# Orthogonality exponent from a Cauchy determinant

**Problem.** Two Hamiltonians for non-interacting electrons differ by a static scatterer. Their $N$-electron ground states in one scattering channel are $|\Phi\rangle$ (without scatterer) and $|\Phi'\rangle$ (with scatterer). Find how $|\langle\Phi|\Phi'\rangle|^2$ scales with $N$, extend the result to several channels, and evaluate it for a resonant impurity with $\delta=\pi/2$.

## 1. Premises and conventions

The temperature is zero. In one channel a radial wave $\sin(qr+\delta)$ vanishes at a large radius $R$, so $q=(n\pi-\delta)/R$ with integer $n$. An angular-momentum offset of the phase is common to both Hamiltonians and is absorbed in the origin of $q$. For a linear dispersion of velocity $v$ the unperturbed spacing is $\Delta=\pi\hbar v/R$, and the scatterer moves each level by $-(\delta/\pi)\Delta$. A positive $\delta$ therefore means attraction.

Energies are measured in units of $\Delta$. The band has $2N$ levels per channel, of which the lowest $N$ are filled:

$$x_n=n,\qquad y_n=n-\beta_n,\qquad \beta_n=\frac{\delta_n}{\pi},\qquad n=1,\dots,2N .$$

Here $x_n$ belongs to $H$ and $y_n$ to $H'$. Take $0<\beta_n<1$ first, so that the levels interlace: $y_1<x_1<y_2<x_2<\dots$ The scatterer is separable, $H'=H-|v\rangle\langle v|$, with real components $v_n=\langle n|v\rangle$.

## 2. The overlap matrix

**Choice of $v$.** The matrix determinant lemma gives

$$\frac{\det(H'-E)}{\det(H-E)}=1-\sum_n\frac{v_n^2}{x_n-E}.$$

This must equal $\prod_m(y_m-E)/(x_m-E)$. Both sides tend to 1 as $|E|\to\infty$ and have simple poles at the $x_n$, so they agree once the residues agree:

$$v_n^2=(x_n-y_n)\prod_{m\ne n}\frac{y_m-x_n}{x_m-x_n}.$$

Interlacing makes every factor positive, so a real $v$ exists.

**Eigenvectors.** Let $H'|m'\rangle=y_m|m'\rangle$ and $a_m=\langle v|m'\rangle$. Projecting the eigenvalue equation on $\langle n|$ gives

$$M_{nm}=\langle n|m'\rangle=\frac{v_n a_m}{x_n-y_m}.$$

Reading $H=H'+|v\rangle\langle v|$ in the same way fixes the normalisation:

$$a_m^2=(x_m-y_m)\prod_{n\ne m}\frac{x_n-y_m}{y_n-y_m}.$$

**Form near the Fermi level.** For constant $\beta=\delta/\pi$,

$$v_n^2=\beta\prod_{k=1}^{2N-n}\Bigl(1-\frac{\beta}{k}\Bigr)\prod_{k=1}^{n-1}\Bigl(1+\frac{\beta}{k}\Bigr)
=\frac{\sin\delta}{\pi}\,\frac{\Gamma(2N-n+1-\beta)\,\Gamma(n+\beta)}{\Gamma(2N-n+1)\,\Gamma(n)},$$

where $\Gamma(1+\beta)\Gamma(1-\beta)=\pi\beta/\sin\pi\beta$ was used. The expression for $a_n^2$ follows by $\beta\to-\beta$ in the gamma functions, with the prefactor unchanged. At fixed $n-N$ and $m-N$, the limit $N\to\infty$ gives $v_n^2,a_m^2\to\sin\delta/\pi$. With positive signs chosen for $v_n$ and $a_m$,

$$M_{nm}\to\frac{\sin\delta}{\pi(n-m)+\delta}.$$

The full $v_n$ and $a_m$ are kept below, because the determinant also contains levels far from the Fermi level.

## 3. The determinant

The overlap of two Slater determinants is the determinant of the overlaps of their occupied orbitals:

$$\langle\Phi|\Phi'\rangle=\det_{n,m\le N}M_{nm}=\Bigl(\prod_{n\le N}v_na_n\Bigr)\det_{n,m\le N}\frac{1}{x_n-y_m}.$$

Cauchy's formula is

$$\det_{n,m\le N}\frac1{x_n-y_m}=\frac{\prod_{n<p\le N}(x_p-x_n)(y_n-y_p)}{\prod_{n,m\le N}(x_n-y_m)}.$$

Now square the overlap and separate occupied from empty levels in the prefactors:

$$\prod_{n\le N}v_n^2=\frac{\prod_{n\le N}\prod_{m\le 2N}|x_n-y_m|}{\prod_{n<p\le N}(x_p-x_n)^2\prod_{n\le N<m}(x_m-x_n)},$$

$$\prod_{m\le N}a_m^2=\frac{\prod_{m\le N}\prod_{n\le 2N}|x_n-y_m|}{\prod_{m<p\le N}(y_p-y_m)^2\prod_{m\le N<n}(y_n-y_m)}.$$

The squared differences within the occupied set cancel the squared numerator of Cauchy's formula. The factors $|x_n-y_m|$ with both indices occupied occur twice and cancel its squared denominator. What remains couples occupied to empty levels:

$$|\langle\Phi|\Phi'\rangle|^2=\prod_{n\le N<m\le2N}\frac{(y_m-x_n)(x_m-y_n)}{(x_m-x_n)(y_m-y_n)} .$$

With $k=m-n$, each factor equals

$$\frac{(k-\beta_m)(k+\beta_n)}{k(k+\beta_n-\beta_m)}=1-\frac{\beta_n\beta_m}{k(k+\beta_n-\beta_m)} .$$

The product is symmetric under $x\leftrightarrow y$. It therefore also holds for a repulsive scatterer with $-1<\beta_n<0$, for which the two Hamiltonians exchange roles.

## 4. Large $N$ at constant phase shift

For constant $\beta$ each factor depends on $k$ alone. The number of pairs with separation $k$ is $k$ for $k\le N$ and $2N-k$ for $N<k<2N$. Hence

$$\ln|\langle\Phi|\Phi'\rangle|^2=\sum_{k=1}^{N}k\ln\Bigl(1-\frac{\beta^2}{k^2}\Bigr)+\sum_{k=N+1}^{2N-1}(2N-k)\ln\Bigl(1-\frac{\beta^2}{k^2}\Bigr).$$

**First sum.** Expand the logarithm, which is permitted since $|\beta|<1$. The leading term is $-\beta^2\sum_{k\le N}1/k=-\beta^2(\ln N+\gamma)+o(1)$, with Euler's constant $\gamma$. The higher terms converge to $-\sum_{s\ge2}\zeta(2s-1)\beta^{2s}/s$.

**Second sum.** The leading term is a Riemann sum in $t=k/N$:

$$-\beta^2\sum_{k=N+1}^{2N-1}\frac{2N-k}{k^2}\to-\beta^2\int_1^2\frac{2-t}{t^2}\,dt=-\beta^2(1-\ln2).$$

The higher terms are fewer than $N$ in number for each power, with a combined bound of order $N\cdot N\cdot N^{-4}$, and vanish in the limit.

Therefore

$$\boxed{|\langle\Phi|\Phi'\rangle|^2\simeq C(\beta)\,N^{-(\delta/\pi)^2}},\qquad
\ln C=-\beta^2(\gamma+1-\ln2)-\sum_{s\ge2}\frac{\zeta(2s-1)}{s}\beta^{2s}.$$

The amplitude $|\langle\Phi|\Phi'\rangle|$ has half this exponent.

The squared overlap $|\langle\Phi|\Phi'\rangle|^2$ of one channel is plotted against $N$ on logarithmic axes, with the phase shift held constant at $\delta=\pi/4$, $\pi/2$ and $3\pi/4$. The asymptotic law gives straight lines of slope $-(\delta/\pi)^2$, which fall more steeply for a larger phase shift. The points of the finite product for $\delta=\pi/2$ lie close to their line even at small $N$.

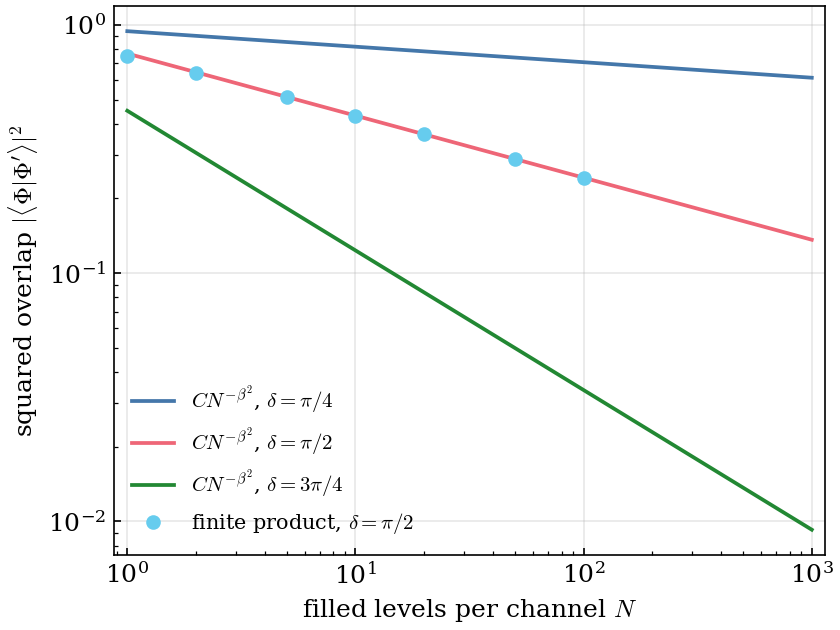

## 5. Energy-dependent phase shift

Let $\beta_n=b(n/N)$, where $b$ is a fixed function on $[0,2]$ with bounded slope and values inside $(0,1)$ or inside $(-1,0)$, bounded away from $\pm1$. Write $b_F=b(1)$ for its value at the Fermi level.

Since $n\le N<m$, both levels lie within $k$ spacings of level $N$. Thus $\beta_n\beta_m=b_F^2+O(k/N)$ and $\beta_n-\beta_m=O(k/N)$, which give

$$\frac{\beta_n\beta_m}{k(k+\beta_n-\beta_m)}=\frac{b_F^2}{k^2}+O\Bigl(\frac1{Nk}\Bigr).$$

For large $N$ this quantity stays below a bound smaller than 1, so the logarithm of each factor changes by $O(1/(Nk))$ as well. There are at most $k$ pairs for each of the $2N-1$ values of $k$, so the total change is $O(1)$. The phase-shift profile alters the prefactor, while the exponent is $(\delta_F/\pi)^2$ with $\delta_F=\pi b_F$.

## 6. Several channels and the Friedel sum rule

Let the scatterer conserve spin $\sigma$ and angular momentum $(l,m_l)$, with phase shifts independent of $m_l$ and $N$ filled levels in each channel. Ordering the orbitals by channel makes the overlap matrix block diagonal. The determinants multiply and the exponents add:

$$|\langle\Phi|\Phi'\rangle|^2\propto N^{-K},\qquad K=\sum_\sigma\sum_l(2l+1)\Bigl(\frac{\delta_{l\sigma}}{\pi}\Bigr)^2,$$

with $\delta_{l\sigma}$ taken at the Fermi level. A channel with zero phase shift contributes a factor 1.

The same shifts fix the displaced charge. Hold the chemical potential fixed and average its position over one level spacing. For $\delta>0$, $H'$ has one more level below it than $H$ during a fraction $\delta/\pi$ of that spacing; for $\delta<0$ it has one fewer during a fraction $|\delta|/\pi$. Summing over channels gives the Friedel sum rule for the number of displaced electrons:

$$Z=\sum_\sigma\sum_l(2l+1)\frac{\delta_{l\sigma}}{\pi}.$$

## 7. Numerical illustration: resonant impurity in a metal line

Take a model single-orbital Kondo impurity in a metal line, represented by a static scatterer for non-interacting electrons. It acts in the $l=0$ channel with a constant phase shift, equal for both spins. The assumed displaced charge is $Z=1$ electron. The sum rule $Z=2\delta/\pi$ then gives $\delta=\pi/2$ and $\beta=1/2$.

The assumed half-bandwidth is 5 eV, with an assumed $N=100$ filled levels per spin. The level spacing is 50 meV.

| Quantity | Value |
|---|---|
| Exponent per spin, $(\delta/\pi)^2$ | 0.250 |
| Total exponent $K$ | 0.500 |
| Prefactor per spin, $C(1/2)$ | 0.767 |
| Squared overlap per spin, finite product | 0.243 |
| Squared overlap per spin, $C\,N^{-1/4}$ | 0.243 |
| Squared overlap, both spins, finite product | 0.0588 |

At fixed bandwidth, a tenfold finer level spacing means a tenfold larger $N$. The asymptotic squared overlap for both spins is then multiplied by $10^{-1/2}=0.316$.

**Answer.** Each channel contributes $(\delta/\pi)^2$ to the exponent of the squared overlap. For the resonant model impurity with two spin channels, $|\langle\Phi|\Phi'\rangle|^2\propto N^{-1/2}$, which tends to zero as $N\to\infty$.